# Why does NO drop out of the F density in NO + F₂?

I add NO to F₂/Ar for thermal silicon cleaning at 300 K and 10 Torr. My mechanism is

$$\mathrm{NO+F_2\xrightarrow{k_1}FNO+F},\qquad \mathrm{F+NO+M\xrightarrow{k_2}FNO+M}.$$

Setting $d[\mathrm F]/dt=0$ gives $[\mathrm F]=k_1[\mathrm{F_2}]/(k_2[\mathrm M])$, with no NO in it. Yet without NO this mechanism makes no F at all. What does NO do, then, and can I use the formula in my chamber?

## Answer

NO drives both the production and the loss of F. It therefore sets how fast F approaches its level, while the level itself is free of NO. This holds if F₂ and NO are both held fixed and F has no other loss. If F₂ runs down, F passes through a peak instead, and reaching that peak takes a minimum amount of NO. If silicon takes up F, the level depends on NO again, and this dependence fades as the loss of F to NO comes to far exceed its other losses. The five problems below derive these statements and then put in your conditions.

**Conventions.** Brackets are number densities. The two reactions run forward only and are the whole gas-phase mechanism. The temperature and the total density $[\mathrm M]$ are fixed, and every collision partner M has the same $k_2$. I write

$$\kappa=k_2[\mathrm M],\qquad \varepsilon=\frac{k_1}{\kappa},\qquad s(t)=\int_0^t[\mathrm{NO}]\,dt'.$$

Here $\kappa$ is an effective two-body rate constant, $\varepsilon$ is a pure number, and $s$ is the NO exposure of the gas. In Problems 1 to 3 there is no F at $t=0$.

### Problem 1: F₂ held fixed

A supply keeps $[\mathrm{F_2}]$ constant, and F has no other loss. Find $[\mathrm F]$ and the rate at which NO is consumed.

**Solution.** The first reaction makes one F, and the second removes one:

$$\frac{d[\mathrm F]}{dt}=[\mathrm{NO}]\,\bigl(k_1[\mathrm{F_2}]-\kappa[\mathrm F]\bigr).$$

NO is a common factor. Since $ds=[\mathrm{NO}]\,dt$, dividing by it gives

$$\frac{d[\mathrm F]}{ds}=k_1[\mathrm{F_2}]-\kappa[\mathrm F],$$

$$[\mathrm F]=F_*\bigl(1-e^{-\kappa s}\bigr),\qquad F_*=\frac{k_1[\mathrm{F_2}]}{k_2[\mathrm M]}=\varepsilon[\mathrm{F_2}].$$

The level $F_*$ does not contain NO, but the approach to it does. At constant $[\mathrm{NO}]$ the time constant is $1/(\kappa[\mathrm{NO}])$. Without NO, $s$ stays at zero and so does $[\mathrm F]$, which resolves the apparent contradiction.

Both reactions consume one NO:

$$-\left.\frac{d[\mathrm{NO}]}{dt}\right|_{\rm reaction}=[\mathrm{NO}]\,\bigl(k_1[\mathrm{F_2}]+\kappa[\mathrm F]\bigr)=k_1[\mathrm{NO}][\mathrm{F_2}]\,\bigl(2-e^{-\kappa s}\bigr).$$

The factor starts at 1 and tends to 2. At the stationary level NO is consumed at $2k_1[\mathrm{NO}][\mathrm{F_2}]$, because each F made by the first reaction is matched by one that takes a second NO.

### Problem 2: F₂ running down

Now close the gas off, with initial densities $[\mathrm{F_2}]_0$ and $[\mathrm{NO}]_0$ and no further supply. Find $[\mathrm F]$ for $\kappa\ne k_1$.

**Solution.** F₂ is lost in the first reaction, so $d[\mathrm{F_2}]/ds=-k_1[\mathrm{F_2}]$ and

$$[\mathrm{F_2}]=[\mathrm{F_2}]_0\,e^{-k_1s}.$$

Put this into the equation for F and multiply by $e^{\kappa s}$:

$$\frac{d}{ds}\bigl([\mathrm F]e^{\kappa s}\bigr)=k_1[\mathrm{F_2}]_0\,e^{(\kappa-k_1)s}.$$

Integration from zero gives

$$[\mathrm F]=\frac{k_1[\mathrm{F_2}]_0}{\kappa-k_1}\bigl(e^{-k_1s}-e^{-\kappa s}\bigr).$$

Dividing by $[\mathrm{F_2}]$ shows what becomes of the stationary formula:

$$\frac{[\mathrm F]}{[\mathrm{F_2}]}=\frac{\varepsilon}{1-\varepsilon}\bigl(1-e^{-(\kappa-k_1)s}\bigr).$$

For $\varepsilon<1$ and growing exposure the ratio tends to $\varepsilon/(1-\varepsilon)$. This reduces to the quasi-steady ratio $\varepsilon$ when $\varepsilon\ll1$. The condition compares $k_1$ with $k_2[\mathrm M]$, so adding NO does not improve it.

### Problem 3: The peak, and the NO needed to reach it

Find the largest $[\mathrm F]$ in the closed gas and the smallest $[\mathrm{NO}]_0$ that allows it.

**Solution.** At the peak $d[\mathrm F]/ds=0$, hence $k_1e^{-k_1s}=\kappa e^{-\kappa s}$ and

$$s_p=\frac{\ln(\kappa/k_1)}{\kappa-k_1}.$$

The F₂ fraction left at that point is

$$z_p=e^{-k_1s_p}=\varepsilon^{\varepsilon/(1-\varepsilon)}.$$

Since $k_1[\mathrm{F_2}]=\kappa[\mathrm F]$ there, the peak density is

$$[\mathrm F]_p=\varepsilon z_p[\mathrm{F_2}]_0=\varepsilon^{1/(1-\varepsilon)}[\mathrm{F_2}]_0.$$

The stationary formula holds at the peak with the F₂ density of that moment. With the initial F₂ density it overstates the peak by the factor $1/z_p$.

For the NO budget, subtract the equation for F from that for NO:

$$\frac{d}{ds}\bigl([\mathrm{NO}]-[\mathrm F]\bigr)=-2k_1[\mathrm{F_2}]=2\,\frac{d[\mathrm{F_2}]}{ds}.$$

Integrated, this is

$$[\mathrm{NO}]_0-[\mathrm{NO}]=2\bigl([\mathrm{F_2}]_0-[\mathrm{F_2}]\bigr)-[\mathrm F].$$

The peak is reached if some NO is left at $s_p$:

$$[\mathrm{NO}]_0>\bigl(2-(2+\varepsilon)z_p\bigr)[\mathrm{F_2}]_0.$$

Above this threshold, more NO brings the peak earlier and leaves its height unchanged. Below it, NO runs out at some exposure $s_e<s_p$, and $[\mathrm F]$ rises towards its value at $s_e$. A larger $[\mathrm{NO}]_0$ gives a larger $s_e$ and so more F. In that range NO does set the F density.

### Problem 4: Silicon takes up F

In a well-mixed chamber, the feed holds $[\mathrm{NO}]$ and $[\mathrm{F_2}]$ at fixed values. Silicon uptake and pumping remove F at the combined rate $k_L[\mathrm F]$. Find the stationary $[\mathrm F]$ and the NO consumption by reaction.

**Solution.** Production equals the sum of the two losses:

$$k_1[\mathrm{NO}][\mathrm{F_2}]=\bigl(\kappa[\mathrm{NO}]+k_L\bigr)[\mathrm F].$$

Therefore

$$[\mathrm F]=F_*\,g,\qquad g=\frac{[\mathrm{NO}]}{[\mathrm{NO}]+N_h},\qquad N_h=\frac{k_L}{k_2[\mathrm M]}.$$

For $[\mathrm{NO}]\ll N_h$ the F density is proportional to NO. At $[\mathrm{NO}]=N_h$ it is half of $F_*$, and for $[\mathrm{NO}]\gg N_h$ it tends to $F_*$. To reach a share $g$ of the plateau, the chamber must hold

$$[\mathrm{NO}]=\frac{g}{1-g}\,N_h.$$

The reactions consume NO at

$$[\mathrm{NO}]\,\bigl(k_1[\mathrm{F_2}]+\kappa[\mathrm F]\bigr)=(1+g)\,k_1[\mathrm{NO}][\mathrm{F_2}].$$

The factor 2 thus belongs to the plateau. An F atom that silicon or the pump removes takes no second NO with it.

### Problem 5: Your chamber at 300 K and 10 Torr

Take 2 % F₂ and compare 0.5 %, 2 % and 4 % NO, with argon as the rest. All percentages are fractions of the total density. The rate constants are assumed model parameters: $k_1$ = 10⁻¹⁴ cm³/s and $k_2$ = 10⁻³¹ cm⁶/s. Treat (a) gas that is premixed and closed off before it meets silicon, and (b) the fed chamber with silicon, with an assumed $k_L$ = 20 s⁻¹.

**Solution.** The ideal-gas law gives $[\mathrm M]=p/(k_BT)$ = 3.22 × 10¹⁷ cm⁻³. Hence $\kappa$ = 3.22 × 10⁻¹⁴ cm³/s and $\varepsilon$ = 0.311. With $[\mathrm{F_2}]$ = 6.44 × 10¹⁵ cm⁻³, the level at fixed F₂ is $F_*$ = 2.00 × 10¹⁵ cm⁻³.

**(a) Closed premix.** Each event of the second reaction lowers the number of molecules by one. It cannot occur more often than the first reaction, which is limited by the initial F₂. So $[\mathrm M]$ falls by at most 2 % of its initial value, and I keep it fixed.

The peak is $[\mathrm F]_p$ = 1.18 × 10¹⁵ cm⁻³, which is 0.590 of $F_*$. The stationary formula with the initial F₂ density is therefore too high here. The NO threshold is 1.27 % of the gas, which lies between the first two mixtures. The peak time is

$$t_p=\int_0^{s_p}\frac{ds}{[\mathrm{NO}](s)},$$

with $[\mathrm{NO}](s)$ from the budget in Problem 3.

| Initial NO (%) | Highest [F] (cm⁻³) | Time of peak (ms) |
|---|---|---|
| 0.5 | 8.90 × 10¹⁴ | no peak; approached as NO runs out |
| 2 | 1.18 × 10¹⁵ | 12.9 |
| 4 | 1.18 × 10¹⁵ | 4.91 |

Going from 2 % to 4 % NO changes the timing but not the height. The 0.5 % mixture is below the threshold and stays below the peak density.

**(b) Fed chamber with silicon.** The percentages are now those maintained inside the chamber at constant total pressure. The half-level density is $N_h$ = 6.21 × 10¹⁴ cm⁻³, or 0.193 % of the gas.

| NO in chamber (%) | [F] (cm⁻³) | $g=[\mathrm F]/F_*$ | NO consumption / $(k_1[\mathrm{NO}][\mathrm{F_2}])$ |
|---|---|---|---|
| 0.5 | 1.44 × 10¹⁵ | 0.721 | 1.72 |
| 2 | 1.82 × 10¹⁵ | 0.912 | 1.91 |
| 4 | 1.91 × 10¹⁵ | 0.954 | 1.95 |

Raising NO from 0.5 % to 4 % multiplies the F density by 1.32. Reaching 95 % of the plateau takes 3.67 % NO in the chamber.

All three curves rise towards the same level $F_*$, but with a larger $k_L$ they need more NO to get there. They show the stationary $[\mathrm F]$ in the fed chamber against the NO percentage, on a logarithmic axis, for three assumed values of $k_L$. The F₂ fraction is held at 2 %, the temperature at 300 K and the pressure at 10 Torr.

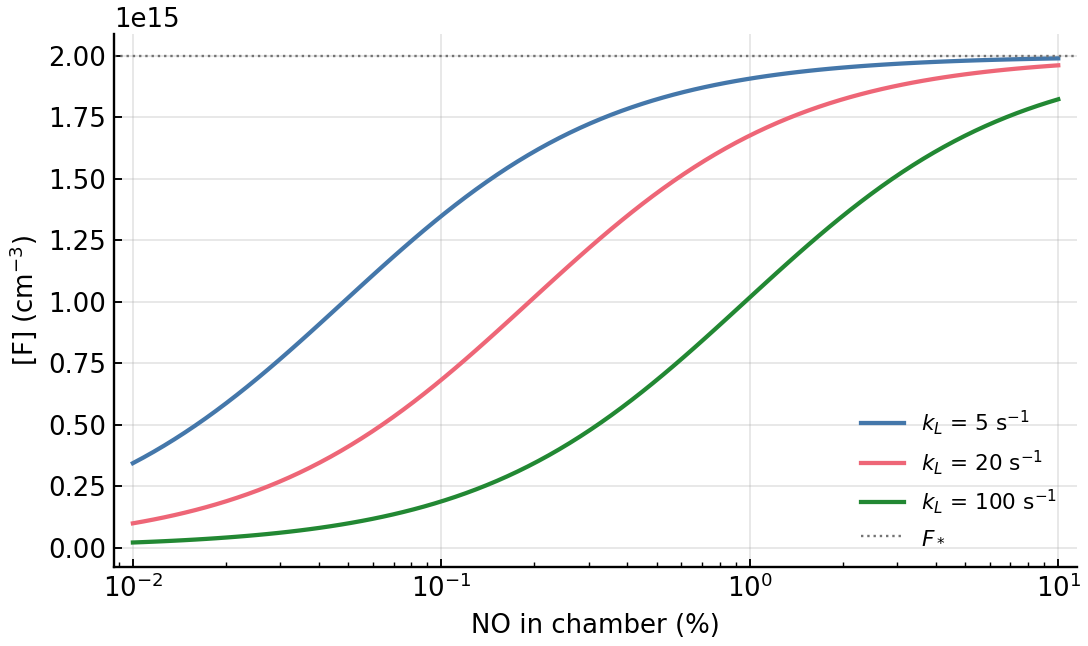

So, for this model of your chamber, use

$$[\mathrm F]=\frac{k_1[\mathrm{F_2}]}{k_2[\mathrm M]}\,\frac{[\mathrm{NO}]}{[\mathrm{NO}]+k_L/(k_2[\mathrm M])}$$

with the F₂ and NO densities inside the chamber. Your formula is its limit for $k_2[\mathrm M][\mathrm{NO}]\gg k_L$. In that limit, extra NO at fixed F₂ and total density no longer raises the F level, but it is still consumed at $2k_1[\mathrm{NO}][\mathrm{F_2}]$.